Electrons in a crystal can trade energy with the vibrations of its atoms. In our example, a simplified model of heavily doped gallium nitride at room temperature, they do so only in portions of 92 millielectronvolts (meV). That one restriction decides where an electron can ever go.

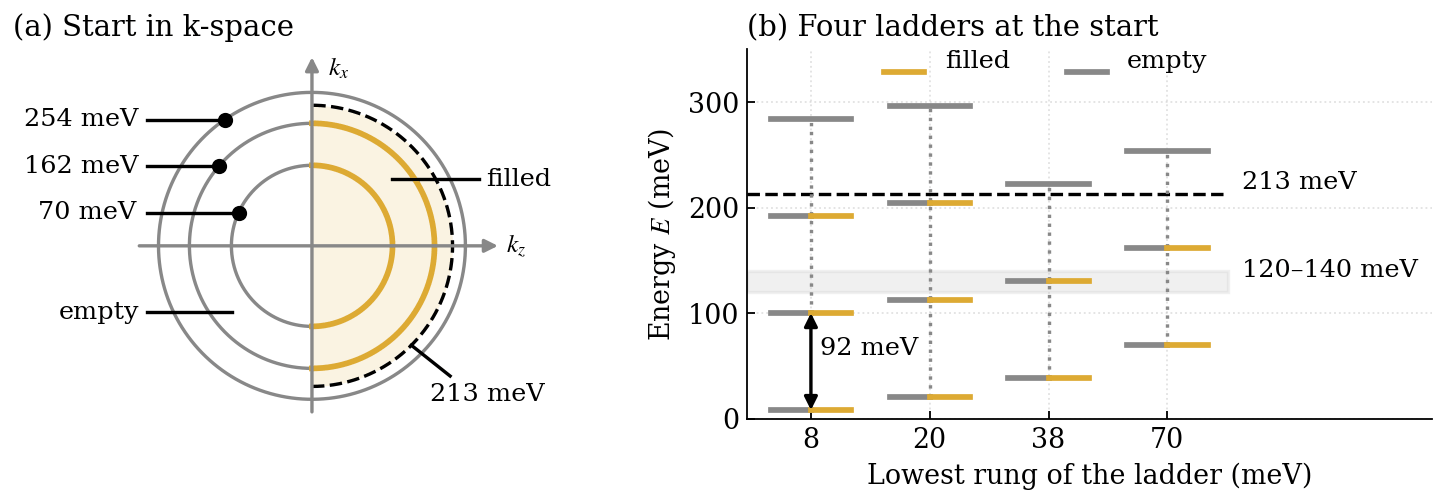

Start with panel (a), a map of electron motion. Direction on the map is direction of travel, and distance from the centre grows with speed, so each circle (a slice through a sphere) collects all motions of one energy. The three circles are 92 meV apart. A vibration can send an electron from one circle to the next, and turn it on the way, but never leave it in between.

The gold half adds a starting condition, chosen for its severity rather than taken from nature: every forward motion up to 213 meV is occupied, every backward one empty. Two circles are therefore half full. The third lies outside the dashed edge and holds nothing.

Panel (b) redraws these circles as the rungs of its rightmost ladder and sets three other ladders beside it. Electrons climb and descend, but vibrations alone never move them sideways. Whatever number a ladder starts with, it keeps.

Now count the half-gold rungs on each ladder. The number changes between two neighbours, because a third rung sits 184 meV above the first and is occupied only if the ladder starts below $213-184=29$ meV.

How much does one rung matter? Higher rungs offer more places, in proportion to the square root of their energy. Find the ladder with a rung inside the grey band, add the square roots of its half-gold energies, and halve the sum: about 8.8. Its left-hand neighbour gives about 14.7. Yet in a shared equilibrium at room temperature, both should hold about 12 in these units. One ladder is short of electrons, the other has too many, and the whole difference in fortune comes from a third rung that lands just above or just below the dashed line.

A simulation in which electrons meet only vibrations, and no two may share a place, shows the shortage persisting. In the grey band 31% of places end up filled, where equilibrium calls for 50%. Each ladder has settled by itself, without the ladders agreeing with one another.

What joins them is collisions between electrons. Here energy does not come in fixed portions: the amount one electron passes to the other varies smoothly with the directions in which they part, so both may land on new ladders. With these collisions included, the filling of the grey band comes to 49%.

Real crystals have further ways across, since their vibrations do not all carry exactly the same energy. The sharp ladders belong to the model, but they expose a general point: contact with surroundings at one temperature brings a system to a common equilibrium only if its parts can also exchange what they hold.